The power-law effort of a wide AND tree

An AND of n inputs can be built as a tree of two-input gates whose levels alternate between NAND2 and NOR2. With an even number of levels, its path logical effort is

G = n^a, a = (1/2) log₂[(2 + μ)(1 + 2μ)/(1 + μ)²].

The smallest tree that shows this has two levels and four inputs. You will solve it first, then extend it to a 16-input address match in a FinFET model. At each "Predict", stop and write down your answer before reading on.

1. The premises

Width w is counted in fins and may be scaled continuously. An n-type transistor has on-resistance R/w, and a p-type one has μR/w. Both have gate capacitance w, in units of the capacitance of one fin. Resistances in series add. In a parallel network, the worst case is a single conducting transistor.

The reference inverter has n width 1 and p width μ. It pulls either way with resistance R, and its input capacitance is 1 + μ.

The logical effort g of a gate is its capacitance per input divided by 1 + μ, when the gate is sized to pull with worst-case resistance R in both directions. The path logical effort G is the product of the g values along a path.

2. The two gates

Predict: how wide must the two series n transistors of a NAND2 be?

Each must have resistance R/2, so each has width 2. The parallel p transistors keep width μ. One input therefore carries 2 + μ, and

g(NAND2) = (2 + μ)/(1 + μ).

In a NOR2 the p transistors are in series and need width 2μ, while the n transistors keep width 1:

g(NOR2) = (1 + 2μ)/(1 + μ).

3. The smallest model: four inputs

Feed NAND2(p, q) and NAND2(r, s) into one NOR2. The NOR2 output is 1 when both NAND2 outputs are 0, which means p = q = r = s = 1. The circuit is a four-input AND.

Predict: what is its path logical effort?

Every path crosses one NAND2 and one NOR2, so

G₄ = (2 + μ)(1 + 2μ)/(1 + μ)².

Now take the assumed value μ = 1, for which n and p fins have equal resistance. Both gates then have g = 1.5, and G₄ = 2.25. Writing G₄ = 4^a gives a = log₂(G₄)/2 = 0.585, which is the general exponent at this μ.

4. What the effort does to the delay

Scale a gate so that its resistance is R/k. Its input capacitance becomes C_in = k g (1 + μ). Take the stage delay as resistance times capacitance, in units of R(1 + μ). The part due to an external load C_out is then g C_out/C_in. The gate's own capacitance grows as k while its resistance falls as 1/k, so it adds a constant. Call the sum of these constants P.

Let each tree input have capacitance C₁, let each NOR2 input have capacitance x, and let the output drive C_L. Then

D(x) = g(NAND2) x/C₁ + g(NOR2) C_L/x + P.

Predict: which x gives the least delay?

Setting dD/dx = 0 gives x² = C₁C_L g(NOR2)/g(NAND2). The second derivative is positive, so this is the minimum. The two load terms are equal there, and with H = C_L/C₁ their sum is

D_min − P = 2√(G₄H).

Use a NAND2 with C₁ = 2 + μ = 3 fins per input and an assumed load of 48 fins, so H = 16. The optimum is x = 12 fins per NOR2 input, divided into 4 n fins and 8 p fins. The load-dependent delay is 12 units.

5. From four inputs to n

Replace each input of the four-input AND by the output of another four-input AND. The result has four levels and 4² inputs. After m such blocks along each path, n = 4^m.

Predict: what happens to G each time n is multiplied by 4?

It is multiplied by G₄. Hence G = G₄^m. Since m = log₂(n)/2,

G = G₄^(log₂(n)/2) = n^(log₂(G₄)/2) = n^a.

This is an equality for every n = 4^m. The four-input model is the case m = 1 and already fixes the exponent.

6. The address match

Supply each of 16 address lines in the polarity that is 1 at the wanted address. The tree output is then 1 at a match. Here m = 2, and at μ = 1 the path logical effort is G = G₄² = 5.0625.

Keep the same C₁ and C_L.

Predict: how should the four stages share the work?

Their four load terms have the fixed product GH, whatever the intermediate sizes. By the inequality of arithmetic and geometric means, their sum is least when all are equal. Each is then f = (GH)^(1/4) = 3, and each next capacitance is f/g times the one before:

Level 1, NAND2: 3 fins per input (2 n, 1 p)
Level 2, NOR2: 6 fins per input (2 n, 4 p)
Level 3, NAND2: 12 fins per input (8 n, 4 p)
Level 4, NOR2: 24 fins per input (8 n, 16 p)
Load: 48 fins

All sizes are whole numbers of fins. The load-dependent delay is 4f = 12 units, the same as for four inputs. The reason is that 2√(G₄H) divided by 4(G₄²H)^(1/4) equals H^(1/4)/2, which is 1 at this H. The constant P differs between the two trees, because the larger one has two more stages.

7. Comparison with a single wide gate

Predict: what is the logical effort of one n-input NAND?

Its n series transistors each need width n, and its parallel p transistors need width μ. So

g(NANDn) = (n + μ)/(1 + μ),

which is linear in n. An inverter at its output turns it into an AND and multiplies the path effort by 1.

At μ = 1 the comparison reads:

4 inputs: tree 2.25, single NAND 2.50
16 inputs: tree 5.06, single NAND 8.50

For large n the ratio of tree to single gate is below (1 + μ)n^(a−1). It tends to zero if a < 1, which the last step establishes.

The gap between the single NAND and the tree widens steadily as inputs are added. Both logical efforts are plotted against n on logarithmic axes, with μ = 1 held fixed. The points mark the trees with n = 4^m, which lie on the straight line n^a.

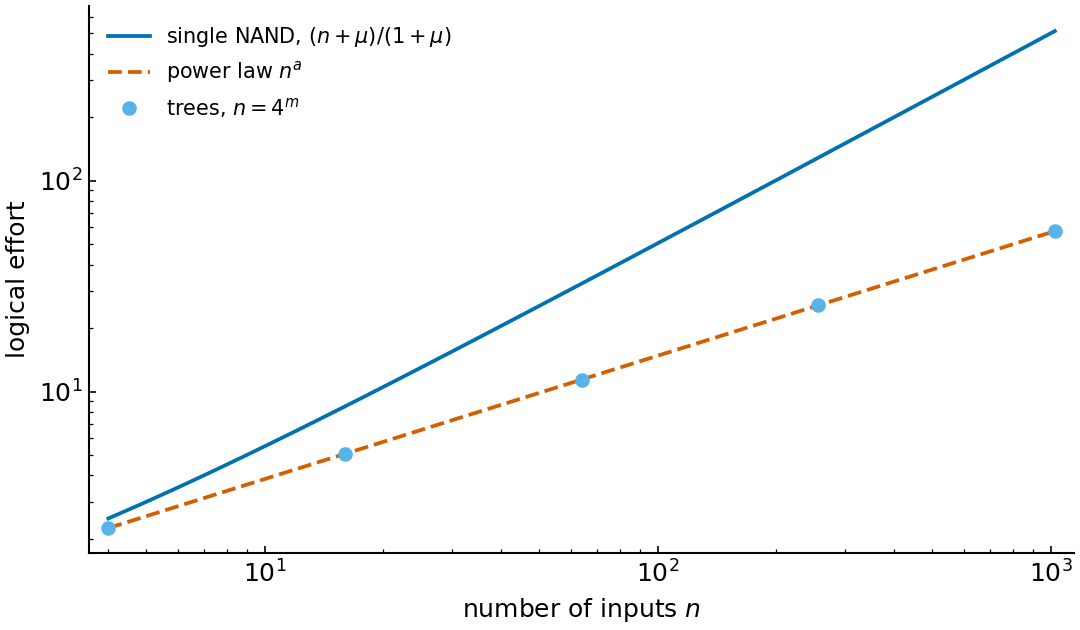

8. How μ enters the exponent

Predict: does moving μ away from 1 raise or lower a?

Expanding the numerator of G₄ gives 2 + 5μ + 2μ² = 2(1 + μ)² + μ, so

G₄ = 2 + μ/(1 + μ)².

The last term is positive. It is also at most 1/4, because

1/4 − μ/(1 + μ)² = (1 − μ)²/[4(1 + μ)²] ≥ 0.

Therefore 1/2 < a ≤ log₂(3/2) for every positive μ, with the upper value reached at μ = 1. Moving away from μ = 1 in either direction lowers a. For an assumed μ = 2, the exponent is 0.576 and the 16-input tree has G = 4.94, against 0.585 and 5.06 at μ = 1.